# Bridging limit on solder volume between copper pillars

**Result under comment.** Equal solder joints stand at pitch $p$. Each fills the gap $h$ between two coaxial pillars of radius $a$ and is pinned at their rims. With a parabolic side bulge, nearest neighbours first touch when each joint holds

$$V^*=\pi h\left(a^2+\tfrac43ab+\tfrac{8}{15}b^2\right),\qquad b=\tfrac p2-a>0 .$$

For these equal joints, any larger volume bridges.

**On "pinned" and "parabolic".** Height $z$ runs from $-h/2$ to $h/2$. Pinning means that the solder edge stays on the rim of each pillar face, so the joint has radius $a$ at both ends. With a bulge $\beta\ge0$ at mid-height, the profile is

$$r(z)=a+\beta\left(1-\frac{4z^2}{h^2}\right).$$

The gap $h$ is held fixed, the joint has no voids, and $V$ counts the solder between the pillar faces. The parabola is a premise of the model.

**On "first touch".** At height $z$, two neighbouring joints are discs of radius $r(z)$ with centres $p$ apart. The clearance between them is $p-2r(z)$, which is smallest at $z=0$, where $r=a+\beta$. Contact therefore starts at mid-height when $2(a+\beta)=p$, that is, when $\beta=b$.

**On the numbers.** The pillars are 25 µm in diameter, the pitch is 40 µm and the bonded gap is 10 µm. Hence $a$ = 12.5 µm and $b$ = 7.5 µm.

## Wrong attempt: this derivation contains an error

> **Wrong.** At first touch the radius varies along the joint, so take its mean:
>
> $$\bar r=\frac1h\int_{-h/2}^{h/2}r\,dz=a+\tfrac23b .$$
>
> The joint then has the volume of a cylinder with this radius:
>
> $$V_{\text{wrong}}=\pi h\,\bar r^{\,2}=\pi h\left(a^2+\tfrac43ab+\tfrac49b^2\right).$$
>
> For the pillars above, $\bar r$ = 17.5 µm, and the claimed limit is 9621 µm³. **This answer is wrong.**

## The symptom

**On testing the volume from inside.** Cut the touching joint into eight slices of equal thickness. Replace each slice by the conical frustum that shares its two end circles. Since $r''=-8b/h^2<0$, each chord of the profile lies inside the joint, and so does the stack of frusta.

A frustum of thickness $t$ and end radii $r_1,r_2$ has volume $\tfrac{\pi t}{3}(r_1^2+r_1r_2+r_2^2)$. With $t=h/8$, the stack has volume

$$V_{\text{in}}=\frac{\pi h}{24}\sum_{n=0}^{7}\left(r_n^2+r_nr_{n+1}+r_{n+1}^2\right),\qquad r_n=a+b\left[1-\left(\tfrac n4-1\right)^2\right].$$

This gives 9692 µm³, which is more than the 9621 µm³ claimed for the whole joint. A body cannot hold less than a part of itself, so the claimed volume is too small.

## The faulty line

**On "the volume of a cylinder with this radius".** The mean radius itself is correct. The fault is the step $V=\pi h\,\bar r^{\,2}$. A slice of thickness $dz$ has volume $\pi r^2\,dz$, so the cylinder of equal volume must have the mean *squared* radius. Writing $\langle\cdot\rangle$ for the mean over $z$,

$$\langle r^2\rangle=\bar r^{\,2}+\left\langle(r-\bar r)^2\right\rangle .$$

The slip drops the last term, which is positive for any joint whose radius varies.

**On why the wrong formula looks plausible.** The deviation $r-\bar r$ is proportional to $b$, so its mean square is proportional to $b^2$. The terms $a^2$ and $\tfrac43ab$ therefore come out right, and the error sits in the last coefficient: $\tfrac49$ in place of $\tfrac8{15}$.

## The mended derivation

**On the integral.** Put $s=2z/h$, so that $dz=\tfrac h2\,ds$ and $r=a+\beta(1-s^2)$. Square first, then integrate:

$$V(\beta)=\frac{\pi h}{2}\int_{-1}^{1}\left[a^2+2a\beta(1-s^2)+\beta^2(1-s^2)^2\right]ds .$$

The two means needed are

$$\tfrac12\int_{-1}^{1}(1-s^2)\,ds=1-\tfrac13=\tfrac23,$$

$$\tfrac12\int_{-1}^{1}(1-s^2)^2\,ds=1-\tfrac23+\tfrac15=\tfrac8{15}.$$

Therefore

$$V(\beta)=\pi h\left(a^2+\tfrac43a\beta+\tfrac8{15}\beta^2\right).$$

Setting $\beta=b$ gives $V^*$. For the pillars above, $V^*$ = 9778 µm³ per joint. The inscribed stack is now smaller than the joint, as it must be.

**On "any larger volume bridges".** This step needs $V$ to grow with the bulge, and it does:

$$\frac{dV}{d\beta}=\pi h\left(\tfrac43a+\tfrac{16}{15}\beta\right)>0 .$$

If every joint holds more than $V^*$, each has $\beta>b$, and the profiles of neighbours overlap.

The word "every" matters. For two joints with unequal bulges, contact requires $\beta_1+\beta_2=2b$. One joint may then exceed $V^*$ without touching, provided that its neighbour bulges sufficiently less.

## The size of the error

**On the missing volume.** With $r-\bar r=b(\tfrac13-s^2)$, the dropped term is

$$\left\langle(r-\bar r)^2\right\rangle=b^2\left(\tfrac19-\tfrac29+\tfrac15\right)=\tfrac4{45}b^2,$$

so that

$$V^*-V_{\text{wrong}}=\tfrac{4}{45}\pi h b^2 .$$

Here that is 157 µm³, or 1.61 % of the correct limit. The slip sets the limit too low and rejects volumes that leave the joints separate.

**On what the error means as a clearance.** Fill each joint with $V_{\text{wrong}}$ and solve $V(\beta)=\pi h\bar r^{\,2}$ for the positive root:

$$\beta=-\tfrac54a+\sqrt{\tfrac{25}{16}a^2+\tfrac{15}{8}\left(\bar r^{\,2}-a^2\right)} .$$

The bulge is 7.30 µm, short of the 7.5 µm needed for contact. Neighbours remain 0.407 µm apart at the volume that the wrong attempt calls the limit.

**On other geometries.** With $q=b/a$, the relative error is

$$\frac{V^*-V_{\text{wrong}}}{V^*}=\frac{4/45}{q^{-2}+\tfrac43q^{-1}+\tfrac8{15}} .$$

It rises with $q$ and tends to $1/6$ for $q\to\infty$. Slender pillars at wide pitch thus suffer most from the slip.

The plot below shows this relative error against $q$, the only parameter on which it depends. The pillars above, at $q$ = 0.6, lie on the low part of the curve, with an error of 1.61 %. For larger $q$ the curve climbs and then flattens towards $1/6$.

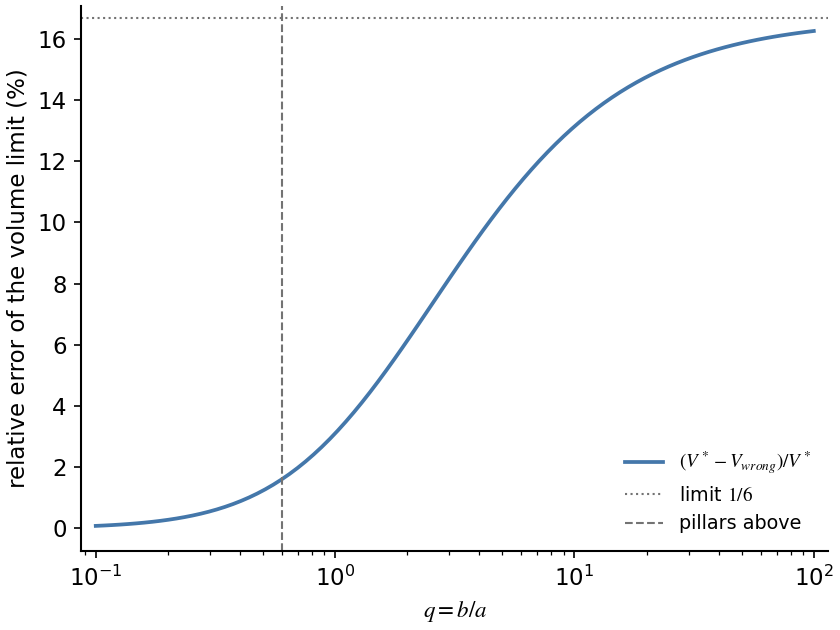

## The premise behind the limit

**On "parabolic", once more.** A liquid joint at rest, with uniform surface tension and without gravity, obeys the Young–Laplace law with one uniform internal pressure. The sum of its principal curvatures,

$$\kappa=\frac{1}{r\sqrt{1+r'^2}}-\frac{r''}{(1+r'^2)^{3/2}},$$

must then be the same at every height. For the touching parabola it is

$$\kappa(0)=\frac1{a+b}+\frac{8b}{h^2}$$

at mid-height, and at the rim, with $m=4b/h$,

$$\kappa\left(\tfrac h2\right)=\frac{1}{a\sqrt{1+m^2}}+\frac{8b/h^2}{(1+m^2)^{3/2}} .$$

The values here are 0.650 µm⁻¹ and 0.0443 µm⁻¹. They differ, so this parabola is not a capillary equilibrium shape under those conditions. The volume $V^*$ is the bridging limit for the prescribed parabolic profile; a limit for the equilibrium shape requires a profile of constant $\kappa$.